The cross section $\sigma_{RR}$ for radiative recombination of a free electron with a bare nucleus into the 1s level has a closed form in nonrelativistic dipole theory. Simpler formulas follow from its limits. With $E$ the electron energy, $I$ the 1s ionization energy and $\epsilon=E/I$, the low-energy expansion is

$$\sigma_{RR}\approx\frac{C}{E}\left(1-\tfrac23\epsilon+\tfrac{19}{45}\epsilon^2\right),$$

where $C$ is the limit of $E\sigma_{RR}$ at threshold. The leading term alone is the threshold law. For fast electrons $\sigma_{RR}\propto E^{-5/2}$. The figure divides each formula by the closed form.

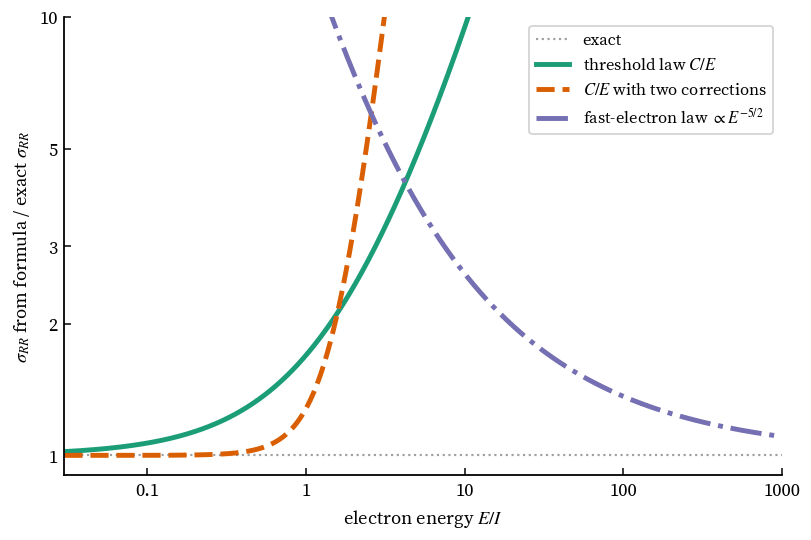

The lowest curve marks the best choice at each energy. Near threshold it is the corrected law (orange). Its lead over plain $C/E$ (green) ends where the two corrections cancel, $\tfrac23\epsilon=\tfrac{19}{45}\epsilon^2$, or $\epsilon=30/19\approx1.6$. Beyond this crossing the quadratic term dominates the bracket, and the corrected formula eventually rises in proportion to $E$ while the true cross section falls.

Plain $C/E$ is then the best of the three until it meets the fast-electron law (violet). The height of that second crossing is the largest error factor left to a user who always picks the best formula. Even with this choice, the error exceeds a factor of 2 from $\epsilon\approx1.5$ to about 20, so the closed form is needed there.

The fast-electron law improves slowly because its leading relative error is $\pi\sqrt{I/E}$: reducing it tenfold takes a hundredfold increase in energy. At the right edge, $E=1000\,I$, this estimate gives 10%. For hydrogen that edge lies at 13.6 keV, well below the electron rest energy of 511 keV. Since $I$ grows as the square of the nuclear charge, for carbon it lies at 490 keV, where the nonrelativistic theory behind all the curves no longer holds.